**MEEF of a three-beam grating image: limits, scaling and crossovers**

The mask error enhancement factor (MEEF) is the change of printed width per change of mask width, with both widths on the wafer scale. For a grating imaged by three coherent beams it depends on two ratios: clear width to pitch and printed width to pitch.

**Premises and conventions**

A thin binary mask has pitch p and clear width w. A normally incident plane wave illuminates it. The lens has unit magnification, is in focus and transmits orders 0 and ±1 equally, and no others. The electric field is parallel to the lines, so the beams add as scalars. The resist opens a space of width CD wherever the exposure exceeds a fixed threshold. Define

u = w/p, v = CD/p, M = dCD/dw at fixed pitch, dose and threshold.

Both u and v lie between 0 and 1.

**Dimensional analysis**

The lengths are w, CD, p and the wavelength λ. The numerical aperture NA and the ratio of threshold to clear-field exposure are dimensionless. Orders ±1 pass and orders ±2 are blocked when

λ/NA ≤ p < 2λ/NA.

Inside this window the three transmitted amplitudes contain neither λ nor NA. The printed ratio v therefore depends on u and the relative threshold alone. Eliminating the threshold in favour of v leaves M = M(u, v). Scaling w, CD, p and λ by one factor at fixed NA leaves M unchanged.

**Derivation**

With x = 0 at the centre of a clear region, the order amplitudes are u for order 0 and sin(πu)/π for each of orders ±1. The field, relative to a clear mask, is

E(x) = u + (2/π) sin(πu) cos(2πx/p).

The edge lies at x = CD/2, where E equals τ, the square root of the relative threshold:

τ = u + (2/π) sin(πu) cos(πv).

Differentiating at constant τ gives

[1 + 2 cos(πu) cos(πv)] du = 2 sin(πu) sin(πv) dv,

and hence

M = [1 + 2 cos(πu) cos(πv)] / [2 sin(πu) sin(πv)].

For equal lines and spaces, u = v = 1/2 and M = 1/2. The formula is unchanged when u and v are exchanged, and also when u and v are replaced by 1 − u and 1 − v.

One restriction comes from squaring the field: a negative field at the dark centre can also expose the resist. The field falls steadily from x = 0 to x = p/2, so a single space per period requires E(p/2) > −τ, which is

πu > sin(πu) [1 − cos(πv)].

**Small and large clear width**

Hold v fixed and let u become small. The single-space condition then tends to cos(πv) > 0, so v < 1/2 is allowed. The value v = 1/2 is allowed too, since πu > sin(πu). Expanding sine and cosine gives

M ≈ [1 + 2 cos(πv) + (π²u²/6)(1 − 4 cos(πv))] / [2πu sin(πv)].

The leading term grows as 1/u: the first-order amplitude, which sets the edge slope, vanishes with the opening.

For a nearly clear mask, let g = 1 − u be the opaque fraction. The second symmetry gives

M ≈ [1 − 2 cos(πv) + (π²g²/6)(1 + 4 cos(πv))] / [2πg sin(πv)].

The leading term is positive for v > 1/3 and negative for v < 1/3. At v = 1/3 it vanishes, and the correction leaves M ≈ πg/(2√3). A negative M means that a wider mask opening prints a narrower space: the loss of modulation outweighs the gain in mean field.

**Small and large printed width**

Exchanging u and v gives the limit of small v at fixed u:

M ≈ [1 + 2 cos(πu) + (π²v²/6)(1 − 4 cos(πu))] / [2πv sin(πu)].

Here the edge approaches the field maximum, where the slope vanishes.

For k = 1 − v small, the edge approaches the field minimum:

M ≈ [1 − 2 cos(πu) + (π²k²/6)(1 + 4 cos(πu))] / [2πk sin(πu)].

This limit is reachable with a single space per period if πu > 2 sin(πu), that is, u > 0.603. For smaller u the dark centre opens first.

**Near equal lines and spaces**

Put u = 1/2 + a and v = 1/2 + b. To second order,

M ≈ 1/2 + (π²/4)(a² + b² + 4ab).

Along b = a the correction is +3π²a²/2. Along b = −a it is −π²a²/2. The value 1/2 is therefore a saddle point, not a minimum.

**Where the crossovers lie**

Subtracting 1 from M and combining the cosines gives

M − 1 = [1 + 2 cos(π(u + v))] / [2 sin(πu) sin(πv)].

The denominator is positive, so the sum of the two ratios decides whether M lies above or below 1:

- u + v < 2/3: M > 1.
- 2/3 < u + v < 4/3: M < 1.
- u + v > 4/3: M > 1.

In the same way, M + 1 has the numerator 1 + 2 cos(π(u − v)), so M > −1 when |u − v| < 2/3. Together, the magnitude of M is below 1 when both 2/3 < u + v < 4/3 and |u − v| < 2/3 hold.

Two cuts show how the scaling depends on the dose:

1. Printing to size, v = u: M = 3/[2 sin²(πu)] − 1. For small u this is 3/(2π²u²) − 1/2, an inverse-square law. M crosses 1 at u = 1/3 and u = 2/3.
2. Printing at half pitch, v = 1/2: M = 1/[2 sin(πu)]. For small u this is 1/(2πu), an inverse law. M crosses 1 at u = 1/6 and u = 5/6.

On the second cut, the narrow-opening law 1/(2πu) meets the central value 1/2 at u = 1/π = 0.318. This intersection separates the inverse-law side from the central plateau.

Clear width to pitch, u, is varied on logarithmic axes for the two cuts v = u and v = 1/2, each shown with its leading small-u law. Towards small u each cut approaches its own power law, and printing to size gives the steeper rise. With increasing u, M falls to 1 at u = 1/6 on the half-pitch cut but only at u = 1/3 when printing to size, and the cuts meet at M = 1/2 for equal lines and spaces.

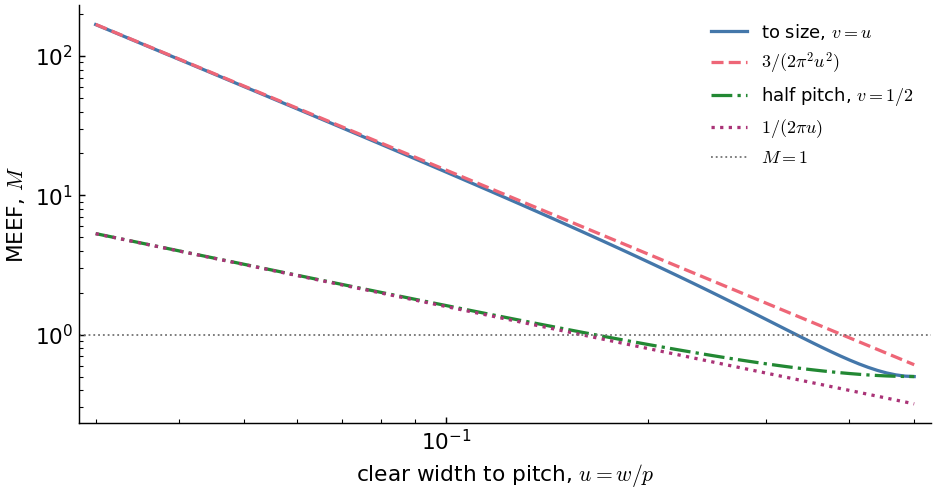

**Numbers for an overexposed grating**

Take w/p = 0.4 and CD/p = 0.5, with p = 300 nm, λ = 193 nm and NA = 0.9. The three-beam window runs from 214 nm to 429 nm and contains the pitch. The mask opening is 120 nm and the printed space is 150 nm.

At half pitch the cosine term in the edge field is zero, so τ = u = 0.400 and the relative threshold is 0.160. The exposure at the dark centre is 0.0422 on the same scale, below threshold, so one space opens per period. The dose is 2.15 times the dose that prints this opening to size.

The enhancement factor is

M = 1/[2 sin(πu)] = 0.5257.

The limiting forms give:

- Narrow opening, leading term: 0.3979
- Narrow opening with correction: 0.5026
- Expansion about equal lines and spaces: 0.5247

The last is the closest of the three, in line with u lying above 1/π. The sum u + v = 0.900 lies between 2/3 and 4/3, and |u − v| = 0.100 is below 2/3, so the mask error is reduced.

**Finite mask errors and dose correction**

For a mask error δ at v = 1/2, differentiating M once more along constant τ gives

ΔCD ≈ Mδ [1 − π cot(πu) δ/p].

With δ = 3 nm, the linear term is 1.577 nm and the two-term result is 1.561 nm. Solving the edge equation without expansion gives 1.562 nm.

A dose change can restore the half-pitch space. The edge exposure there is proportional to dose × (w/p)², so the required dose ratio is [w/(w + δ)]², or a relative change of −2δ/w to first order. For this error the dose must fall by 4.82 %.